# Does a higher curve mean a stronger pull towards the wall?

No: you can't conclude from the light-blue curve lying on top that the 1 eV atom is attracted most. The vertical axis divides each atom's attraction by its own short-distance law, $C_3/z^3$, and $C_3$ differs from atom to atom. What you can compare is how far from the wall that law survives. Follow the dotted line at one half and note the height $z$ where each curve crosses it.

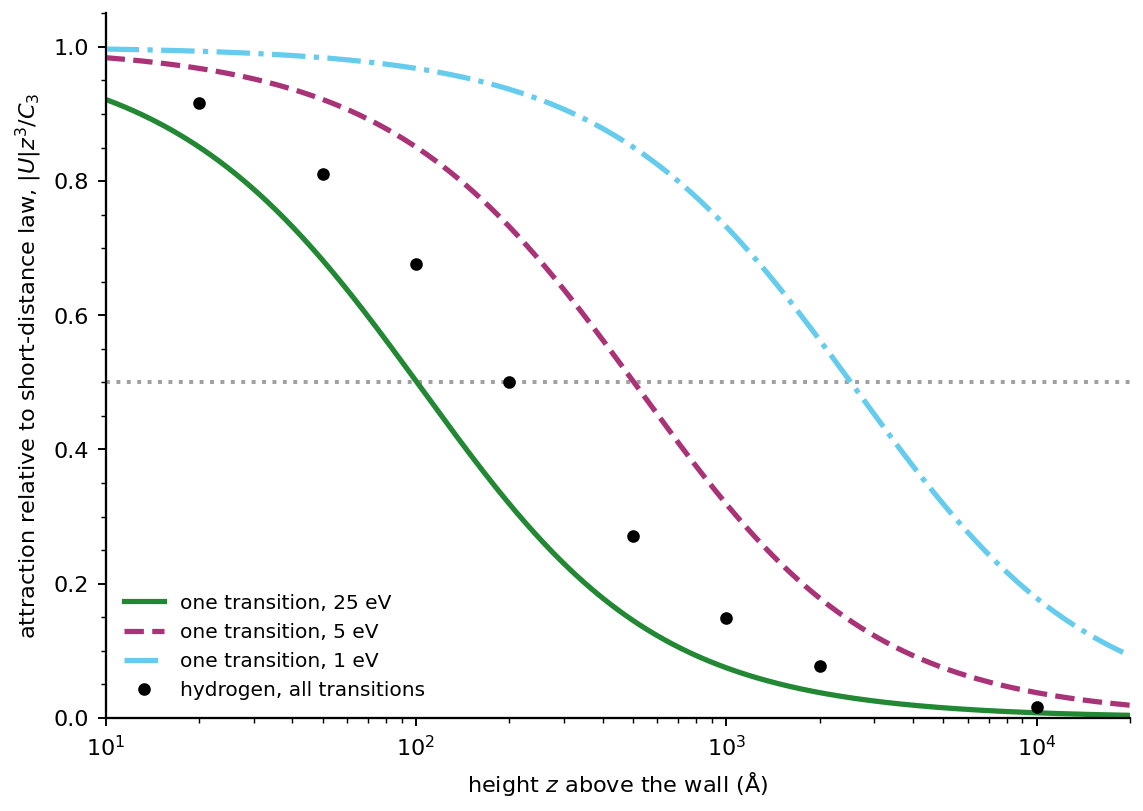

Now multiply each crossing height by that curve's transition energy $E$. You get the same product three times, within reading accuracy. The whole curves obey this rule too: on the logarithmic axis they are one shape, slid sideways.

The reason is a race between two times. Light needs $2z/c$ to reach the wall and return, while the atom's dipole fluctuates on a time of about $\hbar/E$. Only their ratio, $2zE/(\hbar c)$, matters. A slower dipole tolerates a longer delay before its reflected field falls out of step.

**Hydrogen.** One black dot sits on the dotted line. Divide your product by its height and you get roughly 12.5 eV, the single transition that would reach half at the same place. Hydrogen's lowest transition is at 10.2 eV, so this effective value makes sense: the higher transitions, including ionization, pull it up.

**Your turn.** Take a model atom with one transition at 2 eV, 2500 Å from the wall. What fraction of its short-distance law is left? No 2 eV curve is drawn, but $zE = 5000$ eV Å is also reached by the 5 eV atom at 1000 Å. Read the dashed curve there; you should find a little under a third.

All this is calculated for ground-state atoms at zero temperature facing a perfect mirror. A real metal reflects differently at different frequencies, which brings in energies of its own, so this one-curve scaling no longer holds exactly.